\paragraph{Conventions.}
Units with $\hbar=c=1$ are used until the last problem. A spinless particle of mass $m>0$ moves in two real, static external fields: the electrostatic potential energy $V(\mathbf r)$, which includes the charge of the particle, and a Lorentz-scalar potential $S(\mathbf r)$, which adds to the mass. There is no vector potential. With $D=i\partial_t-V$ and $p^2=-\nabla^2$, the Klein--Gordon equation is
\begin{equation}
D^2\Psi=\left[p^2+(m+S)^2\right]\Psi . \label{kg}
\end{equation}
A stationary state $\Psi=\psi(\mathbf r)e^{-iEt}$ obeys
\begin{equation}
K(E)\psi=0,\qquad K(E)=(E-V)^2-p^2-(m+S)^2 . \label{stat}
\end{equation}
Brackets have their ordinary meaning, and every weight is written out:
\begin{equation}
\langle f|h\rangle=\int f^*h\,d^3r,\qquad
\langle A\rangle=\frac{\langle\psi|A\psi\rangle}{\langle\psi|\psi\rangle}.
\end{equation}
Bound states are taken from a class of \emph{admissible} functions. For each member $f$, the functions $f$, $\nabla f$, $Vf$ and $Sf$ are square integrable. For any two members, the flux of $f^*\nabla h$ tends to zero through a sphere that grows to infinity and through a sphere that shrinks onto a singular point of the potentials. Green's identity then gives
\begin{equation}
\langle f|p^2h\rangle=\int\nabla f^*\cdot\nabla h\,d^3r=\langle p^2f|h\rangle , \label{green}
\end{equation}
so $K(E)$ is Hermitian between admissible functions when $E$ is real.

\subsection*{Problem 1. Beside the wave equation: what is conserved?}

Let $\Psi_a$ and $\Psi_b$ be admissible solutions of \eqref{kg} with square-integrable time derivatives. Show that
\begin{equation}
(\Psi_a,\Psi_b)=\int\left[\Psi_a^*\,D\Psi_b+(D\Psi_a)^*\,\Psi_b\right]d^3r \label{form}
\end{equation}
is independent of time, and evaluate it for stationary states.

\paragraph{Solution.}
The step to supply is a product rule. Since $V$ is real, it cancels on the right side of
\begin{equation}
i\partial_t(f^*h)=f^*\,Dh-(Df)^*\,h .
\end{equation}
Apply this to both terms of the integrand in \eqref{form}. The two products $(D\Psi_a)^*D\Psi_b$ come with opposite signs, which leaves
\begin{equation}
i\frac{d}{dt}(\Psi_a,\Psi_b)=\langle\Psi_a|D^2\Psi_b\rangle-\langle D^2\Psi_a|\Psi_b\rangle .
\end{equation}
Now insert \eqref{kg}. The mass terms cancel because $S$ is real, and the kinetic terms cancel by \eqref{green}. The derivative is zero.

On a stationary state $D$ acts as multiplication by $E-V$. Allowing for the moment complex energies, we get
\begin{equation}
(\Psi_a,\Psi_b)=e^{i(E_a^*-E_b)t}\int\psi_a^*\,(E_a^*+E_b-2V)\,\psi_b\,d^3r . \label{formstat}
\end{equation}
The weight is thus the sum of two factors $E-V$, one from each state.

\subsection*{Problem 2. Beside ``multiply and subtract'': what survives?}

Derive the orthogonality relation of two bound states directly from \eqref{stat}. Identify the norm that belongs to it.

\paragraph{Solution.}
The two states are annihilated by different operators, $K(E_a)$ and $K(E_b)$. Subtract $\langle\psi_a|K(E_b)\psi_b\rangle=0$ from $\langle K(E_a)\psi_a|\psi_b\rangle=0$. The kinetic and mass terms cancel as before. What remains is a difference of squares,
\begin{equation}
(E_a^*-V)^2-(E_b-V)^2=(E_a^*-E_b)(E_a^*+E_b-2V).
\end{equation}
The first factor is a number and leaves the integral. The second depends on position and stays inside:
\begin{equation}
(E_a^*-E_b)\int\psi_a^*\,(E_a^*+E_b-2V)\,\psi_b\,d^3r=0 . \label{subtract}
\end{equation}
For real energies this is the weighted orthogonality relation
\begin{equation}
\boxed{\int\psi_a^*\,(E_a+E_b-2V)\,\psi_b\,d^3r=0\qquad(E_a\neq E_b).} \label{orth}
\end{equation}
Problem 1 says the same: an oscillating exponential in \eqref{formstat} is compatible with conservation when its coefficient vanishes. The scalar potential shapes the wave functions but is absent from the weight, because it is not multiplied by $E$ in \eqref{stat}.

Read as a statement about the ordinary overlap, \eqref{orth} is
\begin{equation}
(E_a+E_b)\langle\psi_a|\psi_b\rangle=2\langle\psi_a|V\psi_b\rangle .
\end{equation}
Two states connected by a nonzero matrix element of $V$ therefore have a nonzero ordinary overlap.

Setting $a=b$ in \eqref{formstat} gives the conserved norm of a state of real energy,
\begin{equation}
N=2\langle\psi|\psi\rangle\,\langle E-V\rangle . \label{norm}
\end{equation}
It can have either sign. To see this, take $V=0$ and a state bound by $S$ at $E\neq0$. Since $K$ then depends on $E^2$, the same $\psi$ solves the equation at $-E$, with the opposite norm. The two solutions satisfy \eqref{orth} through the vanishing of $E_a+E_b$, although their spatial functions coincide.

\subsection*{Problem 3. Beside ``for real energies'': who guarantees it?}

Find a sufficient condition for a bound state to have real $E$ and $N\neq0$. Verify it for $V=-g/r$, $S=0$ and $0<g<1/2$.

\paragraph{Solution.}
The equation $\langle K(E)\rangle=0$ is a quadratic in $E$ with real coefficients. Completing the square gives
\begin{equation}
\bigl(E-\langle V\rangle\bigr)^2=Q,\qquad
Q=\langle p^2\rangle+\langle(m+S)^2\rangle-\langle V^2\rangle+\langle V\rangle^2 . \label{Q}
\end{equation}
If $Q>0$, then $E=\langle V\rangle\pm\sqrt Q$ is real and $\langle E-V\rangle=\pm\sqrt Q$ differs from zero. One inequality secures both properties.

For the Coulomb field use Hardy's inequality. It states that $\langle p^2\rangle\ge\frac14\langle r^{-2}\rangle$ in three dimensions, for a square-integrable function with a square-integrable gradient. Hence
\begin{equation}
Q\ge m^2+\langle V\rangle^2+\left(\tfrac14-g^2\right)\langle r^{-2}\rangle\ge m^2 .
\end{equation}
For $0<g<1/2$ every admissible Coulomb bound state has a real energy and $|\langle E-V\rangle|\ge m$. Dividing by $\langle E-V\rangle$, as the next problem requires, is then allowed.

\subsection*{Problem 4. Beside ``to first order'': where does $d\psi$ go?}

Let $V$ and $S$ depend on a real parameter $\lambda$, and write $dV=(\partial V/\partial\lambda)\,d\lambda$, and likewise for the other quantities. Assume a branch of bound states, differentiable in $\lambda$, with real $E$, with $\langle E-V\rangle\neq0$ and with admissible $\partial\psi/\partial\lambda$. Assume also that the averages containing $dV$ and $dS$ converge. Find $dE$.

\paragraph{Solution.}
Differentiate \eqref{stat} along the branch. The operator changes through the potentials and also through the energy that it contains:
\begin{equation}
K\,d\psi+2\left[(E-V)(dE-dV)-(m+S)\,dS\right]\psi=0 . \label{diffeq}
\end{equation}
Take the ordinary scalar product with $\psi$. The unknown change of the wave function drops out, since Hermiticity gives
\begin{equation}
\langle\psi|K\,d\psi\rangle=\langle K\psi|d\psi\rangle=0 .
\end{equation}
This is the step that uses the reality of $E$ and the admissibility of $d\psi$. The remaining equation is linear in $dE$, with the solution
\begin{equation}
\boxed{dE=\frac{\bigl\langle(E-V)\,dV+(m+S)\,dS\bigr\rangle}{\langle E-V\rangle}.} \label{shift}
\end{equation}
The normalisation of $\psi$ cancels. The electrostatic perturbation is averaged with the density $(E-V)|\psi|^2$, which is that of the conserved norm \eqref{norm}. The scalar perturbation is integrated against the different density $(m+S)|\psi|^2$ and divided by the same norm.

Two constant perturbations make the difference visible. A constant $dV$ with $dS=0$ gives $dE=dV$ for either sign of the norm, as it must, because \eqref{stat} contains $E$ and $V$ through their difference. A constant $dS$ with $dV=0$ is a change of mass, so
\begin{equation}
\frac{\partial E}{\partial m}=\frac{\langle m+S\rangle}{\langle E-V\rangle}. \label{mass}
\end{equation}
For $\langle m+S\rangle>0$, a larger mass raises the levels of positive norm and lowers those of negative norm.

To compare \eqref{shift} with the unweighted average, put $dS=0$ and write $E-V=\langle E-V\rangle-(V-\langle V\rangle)$ in the numerator:
\begin{equation}
dE=\langle dV\rangle-\frac{\langle V\,dV\rangle-\langle V\rangle\langle dV\rangle}{\langle E-V\rangle}. \label{cov}
\end{equation}
The correction to $\langle dV\rangle$ is set by the covariance of the perturbation with the potential already present.

At a degenerate level, $\psi$ in \eqref{shift} is the combination from which the branch starts. To find it, expand $\psi=\sum_k c_k\phi_k$ in a basis of the solutions at energy $E$ and project \eqref{diffeq} on each $\phi_j$. The term with $d\psi$ drops out again, leaving
\begin{equation}
\sum_k\bigl\langle\phi_j\big|\left[(E-V)(dV-dE)+(m+S)\,dS\right]\phi_k\bigr\rangle\,c_k=0 .
\end{equation}
This is a generalised eigenvalue problem for $dE$ with the metric $\langle\phi_j|(E-V)\phi_k\rangle$.

\subsection*{Problem 5. Beside $dE_{\rm eff}=\langle dU\rangle$: which $dU$?}

Write \eqref{stat} as a Schr\"odinger equation with an energy-dependent potential $U$. Recover \eqref{shift} from it under the premises of Problem 4.

\paragraph{Solution.}
Expand the squares in \eqref{stat} and divide by $2m$:
\begin{equation}
\left[\frac{p^2}{2m}+U(E)\right]\psi=E_{\rm eff}(E)\,\psi , \label{schr}
\end{equation}
where
\begin{equation}
E_{\rm eff}=\frac{E^2-m^2}{2m},\qquad
U=\frac{E}{m}V-\frac{V^2}{2m}+S+\frac{S^2}{2m}. \label{U}
\end{equation}
No term has been dropped. Along the branch, the operator on the left of \eqref{schr} is a Hermitian operator depending on $\lambda$. Differentiating and projecting on $\psi$ gives the Hellmann--Feynman relation
\begin{equation}
dE_{\rm eff}=\langle dU\rangle . \label{hf}
\end{equation}
The average is the ordinary one, but $dU$ is the \emph{total} change of $U$, and it contains the unknown $dE$. Let $\delta U$ denote the change at fixed $E$. Then
\begin{equation}
dU=\delta U+\frac{\partial U}{\partial E}\,dE,\qquad
dE_{\rm eff}=\frac{dE_{\rm eff}}{dE}\,dE .
\end{equation}
Collecting the terms with $dE$ in \eqref{hf} gives
\begin{equation}
\boxed{dE=\frac{\langle\delta U\rangle}{\langle w\rangle},\qquad
w=\frac{dE_{\rm eff}}{dE}-\frac{\partial U}{\partial E}.} \label{weight}
\end{equation}
There are thus two equivalent readings: the total $dU$ with the ordinary norm gives $dE_{\rm eff}$, and the fixed-energy $\delta U$ with the norm weighted by $w$ gives $dE$.

For the functions \eqref{U}, $dE_{\rm eff}/dE=E/m$ and $\partial U/\partial E=V/m$. Therefore
\begin{equation}
w=\frac{E-V}{m},\qquad
\delta U=\frac{(E-V)\,dV+(m+S)\,dS}{m},
\end{equation}
and \eqref{weight} is \eqref{shift}.

\subsection*{Problem 6. Beside $1-\partial U/\partial E$: which energy is the variable?}

Let $E_{\rm eff}(E)$ and $U(\mathbf r;E)$ in \eqref{schr} be any real functions differentiable in $E$, with convergent matrix elements. Show that $w$ is the diagonal value of an orthogonality weight, and find its non-relativistic form.

\paragraph{Solution.}
Repeat the subtraction of Problem 2 for two real energies $E_a\neq E_b$ and divide by their difference. The result is $\langle\psi_a|w_{ab}\psi_b\rangle=0$, with
\begin{equation}
w_{ab}=\frac{E_{\rm eff}(E_a)-E_{\rm eff}(E_b)}{E_a-E_b}-\frac{U(E_a)-U(E_b)}{E_a-E_b}.
\end{equation}
As $E_b\to E_a$, the difference quotients become derivatives and $w_{ab}\to w$. For the functions \eqref{U}, $w_{ab}=(E_a+E_b-2V)/2m$, which reproduces \eqref{orth}.

The passage from \eqref{schr} to \eqref{weight} did not use the particular functions \eqref{U}. In a non-relativistic equation with an energy-dependent potential, the eigenvalue $\varepsilon$ is itself the argument of $U$, so that $E_{\rm eff}(\varepsilon)=\varepsilon$ and
\begin{equation}
d\varepsilon=\frac{\langle\delta U\rangle}{\langle1-\partial U/\partial\varepsilon\rangle}. \label{nr}
\end{equation}

The Klein--Gordon problem with $E>0$ takes this form if $\varepsilon=E_{\rm eff}$ is chosen as the variable. Then $E=\sqrt{m^2+2m\varepsilon}$ and $dE/d\varepsilon=m/E$, and the weight in \eqref{nr} is $1-V/E=(m/E)\,w$.

If the variable is $W=E-m$, then $E_{\rm eff}=W+W^2/2m$ and
\begin{equation}
w=1+\frac{W}{m}-\frac{V}{m}. \label{wW}
\end{equation}
The non-relativistic replacement $E_{\rm eff}\to W$ turns this into $1-\partial U/\partial W=1-V/m$. It keeps one correction to unity and discards the other, $W/m$. Problem 9 compares the two.

\subsection*{Problem 7. Beside the Coulomb spectrum: which root at the origin?}

Let the particle have charge $-e$ and move in the field of a fixed point charge $Ze$, so that $V=-g/r$ and $S=0$. Here $g=Z\alpha$, and $\alpha$ is the fine-structure constant. For $0<g<1/2$ and $|E|<m$, find the ground state and the first excited $s$ state.

\paragraph{Solution.}
Put $\psi=u(r)Y_{l\mu}/r$, with a normalised spherical harmonic $Y_{l\mu}$, and define $\kappa=\sqrt{m^2-E^2}$. Equation \eqref{stat} becomes
\begin{equation}
u''=\left[\kappa^2-\frac{2Eg}{r}+\frac{l(l+1)-g^2}{r^2}\right]u .
\end{equation}
Near the origin $u$ behaves as a power of $r$, whose exponent is $\nu_l$ or $1-\nu_l$, with
\begin{equation}
\nu_l=\tfrac12+\sqrt{\left(l+\tfrac12\right)^2-g^2}.
\end{equation}
For $l=0$ both choices are square integrable at the origin, so normalisability does not decide between them. Admissibility does: $\langle V^2\rangle$ contains $\int u^2r^{-2}dr$, which requires an exponent above $1/2$. This selects $\nu_l$.

The substitution $u=r^{\nu_l}e^{-\kappa r}F(z)$, with $z=2\kappa r$, gives Kummer's equation
\begin{equation}
zF''+(2\nu_l-z)F'-\left(\nu_l-\frac{Eg}{\kappa}\right)F=0 .
\end{equation}
Its regular solution grows as $e^z$ times a power unless the series terminates. A bound state therefore needs
\begin{equation}
Eg=(n+\nu_l)\,\kappa,\qquad
E=\frac{m}{\sqrt{1+g^2/(n+\nu_l)^2}},\qquad n=0,1,2,\dots \label{spec}
\end{equation}
The first relation makes $E$ positive. The second increases with $n$ and $l$, so the ground state has $n=l=0$.

Write $\nu=\nu_0$. The identity that shortens all later algebra is
\begin{equation}
g^2=\nu(1-\nu),\qquad \nu=\tfrac12+\sqrt{\tfrac14-g^2},\qquad \tfrac12<\nu<1 . \label{nu}
\end{equation}
It gives $\nu^2+g^2=\nu$ and $(\nu+1)^2+g^2=3\nu+1$. The ground state is then
\begin{equation}
u_0=r^\nu e^{-\kappa_0r},\qquad E_0=m\sqrt\nu,\qquad \kappa_0=m\sqrt{1-\nu}, \label{ground}
\end{equation}
and the $s$ state with $n=1$ is
\begin{equation}
u_1=r^\nu\left(1-\frac{\kappa_1r}{\nu}\right)e^{-\kappa_1r},\qquad
E_1=\frac{m(\nu+1)}{\sqrt{3\nu+1}},\qquad
\kappa_1=\frac{mg}{\sqrt{3\nu+1}} .
\end{equation}

\subsection*{Problem 8. Beside the orthogonality relation: watch it cancel}

Compute the ordinary overlap of $u_0$ and $u_1$, and verify \eqref{orth} for this pair.

\paragraph{Solution.}
Every integral needed is of the type
\begin{equation}
\int_0^\infty r^{s-1}e^{-br}\,dr=\frac{\Gamma(s)}{b^s}\qquad(s>0,\ b>0). \label{euler}
\end{equation}
With $b=\kappa_0+\kappa_1$ and $C=\Gamma(2\nu)/b^{2\nu+2}$, it gives
\begin{equation}
\int_0^\infty u_0u_1\,dr=2C\left[\nu\kappa_0-(\nu+1)\kappa_1\right]=2Cg\,(E_0-E_1). \label{overlap}
\end{equation}
The last step uses the first relation in \eqref{spec}. Since $E_0<E_1$, the overlap is negative and does not vanish. In the same way,
\begin{equation}
\int_0^\infty\frac{u_0u_1}{r}\,dr=Cb\,(\kappa_0-\kappa_1)=C\,(\kappa_0^2-\kappa_1^2).
\end{equation}
The weighted integral combines the two:
\begin{equation}
\int_0^\infty u_0\left(E_0+E_1+\frac{2g}{r}\right)u_1\,dr
=2Cg\left[(E_0^2+\kappa_0^2)-(E_1^2+\kappa_1^2)\right]=0 .
\end{equation}
The cancellation occurs because $E^2+\kappa^2=m^2$ for each state.

To express \eqref{overlap} as an overlap of unit vectors, divide it by the square root of the product of the ordinary norms,
\begin{equation}
\int_0^\infty u_0^2\,dr=\frac{\Gamma(2\nu+1)}{(2\kappa_0)^{2\nu+1}},\qquad
\int_0^\infty u_1^2\,dr=\frac{\nu+1}{2\nu^2}\,\frac{\Gamma(2\nu+1)}{(2\kappa_1)^{2\nu+1}}. \label{norms}
\end{equation}

\subsection*{Problem 9. Beside the Coulomb slope: is the singular perturbation allowed?}

Treat $g$ as continuous. Check the premises of Problem 4 for the ground state, evaluate $dE_0/dg$ from \eqref{shift}, and compare with the derivative of \eqref{ground}.

\paragraph{Solution.}
A change of $g$ changes the exponent at the origin, so the derivative of the wave function contains a logarithm:
\begin{equation}
\frac{\partial\psi_0}{\partial g}=\left(\frac{d\nu}{dg}\ln r-\frac{d\kappa_0}{dg}\,r\right)\psi_0 .
\end{equation}
Near $r=0$, the radial integrands in the admissibility conditions are bounded by a constant times $r^{2\nu-2}\ln^2r$, and the fluxes by a constant times $r^{2\nu-1}\ln^2r$. For $\nu>1/2$ the integrals converge and the fluxes vanish. At infinity the exponential ensures both. Problem 3 supplies the real energy and the nonzero norm.

From \eqref{euler},
\begin{equation}
\langle r^{-1}\rangle=\frac{\kappa_0}{\nu},\qquad
\langle r^{-2}\rangle=\frac{2\kappa_0^2}{\nu(2\nu-1)}. \label{moments}
\end{equation}
Using \eqref{nu} and \eqref{ground}, the denominator of \eqref{shift} is
\begin{equation}
\langle E_0-V\rangle=m\sqrt\nu+\frac{m(1-\nu)}{\sqrt\nu}=\frac{m}{\sqrt\nu}=\frac{m^2}{E_0}. \label{den}
\end{equation}
This checks the scalar term of \eqref{shift} as well. At fixed $g$ the energy is proportional to $m$, so $\partial E_0/\partial m=E_0/m$, and \eqref{mass} then demands the same value $m^2/E_0$.

Since $\partial V/\partial g=-1/r$, the numerator is
\begin{equation}
-E_0\langle r^{-1}\rangle-g\langle r^{-2}\rangle
=-\frac{m^2g}{\nu}\left[1+\frac{2(1-\nu)}{2\nu-1}\right]
=-\frac{m^2g}{\nu(2\nu-1)}. \label{num}
\end{equation}
The quotient is
\begin{equation}
\frac{dE_0}{dg}=-\frac{mg}{\sqrt\nu\,(2\nu-1)}. \label{slope}
\end{equation}
For the direct route, differentiate $g^2=\nu(1-\nu)$ to get $d\nu/dg=-2g/(2\nu-1)$. Inserting this into $dE_0/dg=(m/2\sqrt\nu)\,d\nu/dg$ gives \eqref{slope} again.

At small coupling, $\nu=1-g^2+O(g^4)$, and the slope tends to $-mg$, the derivative of the Bohr energy $-mg^2/2$. The two corrections in \eqref{wW} become
\begin{equation}
\frac{W}{m}=-\frac{g^2}{2}+O(g^4),\qquad
-\frac{\langle V\rangle}{m}=g^2+O(g^4).
\end{equation}
They are of the same order. The average weight is $1+g^2/2+O(g^4)$, whereas $1-V/m$ averages to $1+g^2+O(g^4)$. The first relativistic correction to the slope thus requires the term $dE_{\rm eff}/dE$ in \eqref{weight} to be kept as $E/m$.

At the other end of the range, $g\to1/2$, the denominator \eqref{den} tends to $\sqrt2\,m$. The slope diverges there through $\langle r^{-2}\rangle$ in the numerator, while $\langle E_0-V\rangle$ stays finite.

\subsection*{Problem 10. Beside the result: $dE/dZ$ at $Z=50$}

Take a spinless model particle whose mass, in units of the electron mass, is assumed to be $1$, so that $mc^2=511.0$ keV, in the field of a fixed point charge with $Z=50$. Find $dE_0/dZ$. Determine what is obtained if the weight is left out.

\paragraph{Solution.}
The coupling is $g=0.3649$. It lies within the range $g<1/2$, which corresponds to $Z<68.5$. Equations \eqref{nu} and \eqref{ground} give $\nu=0.8419$ and $E_0=0.9175\,mc^2$, a binding energy of $42.14$ keV. By \eqref{overlap} and \eqref{norms}, the normalised ordinary overlap with the next $s$ state is $-0.0344$, while the weighted overlap is zero.

With lengths in units of $\hbar/mc$ and energies in units of $mc^2$, the moments \eqref{moments} are $\langle r^{-1}\rangle=0.4724$ and $\langle r^{-2}\rangle=0.5495$. The numerator \eqref{num} is $-0.6339$ and the denominator \eqref{den} is $1.090$, so that $dE_0/dg=-0.5816$. Since $dg=\alpha\,dZ$, a slope in these units is converted to $dE_0/dZ$ by the factor $\alpha mc^2=3.729$ keV.

The weight can be lost in two ways. Setting $dE=\langle dV\rangle$ omits the covariance in \eqref{cov} and gives the slope $-\langle r^{-1}\rangle$. Setting $dE_{\rm eff}=\langle\delta U\rangle$ omits the energy dependence of $U$ in \eqref{hf}, which amounts to dividing \eqref{num} by $E_0$ in place of $\langle E_0-V\rangle$. The table compares both, and the Bohr slope, with the weighted formula.

\begin{center}
\begin{tabular}{lccc}
\hline
Prescription & $(dE_0/dg)/mc^2$ & $dE_0/dZ$ (keV) & Ratio to first row\\
\hline
Weighted formula & $-g/[\sqrt\nu\,(2\nu-1)]$ & $-2.169$ & $1$\\
$dE=\langle dV\rangle$ & $-g/\nu^{3/2}$ & $-1.761$ & $0.812$\\
$dE_{\rm eff}=\langle\delta U\rangle$ & $-g/[\nu^{3/2}(2\nu-1)]$ & $-2.576$ & $1.19$\\
Bohr energy & $-g$ & $-1.361$ & $0.627$\\
\hline
\end{tabular}
\end{center}

The second row has the ratio $(2\nu-1)/\nu$, which is below unity: the weight $E_0+g/r$ favours small radii, where the perturbation is strongest, and the unweighted average misses this. The third row has the ratio $1/\nu$, which is above unity: its denominator lacks the positive contribution $-\langle V\rangle$. The first row agrees with the derivative of the Coulomb eigenvalue, and for the model particle at $Z=50$ it reads
\begin{equation}
\boxed{\frac{dE_0}{dZ}=-\frac{Z\alpha^2mc^2}{\sqrt\nu\,(2\nu-1)}=-2.169\ \mathrm{keV}.}
\end{equation}

The four prescriptions merge at small $Z$ and separate as the charge grows, with the weighted slope always between the two that lose the weight. The curves show $dE_0/dZ$ from each row of the table at fixed $mc^2=511.0$ keV, and the vertical line marks $Z=50$. The two slopes that contain $1/(2\nu-1)$ steepen toward their divergence at $Z=68.5$, just beyond the plotted range, while $dE=\langle dV\rangle$ and the Bohr energy miss this divergence entirely.

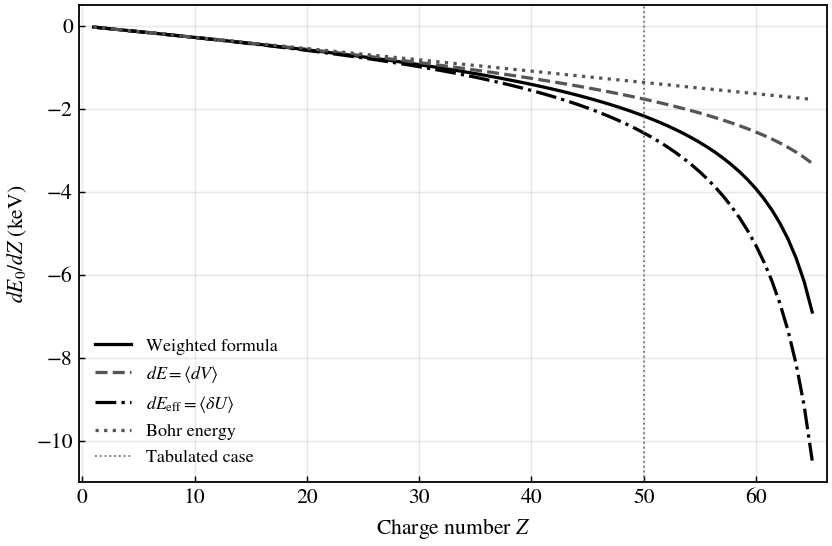

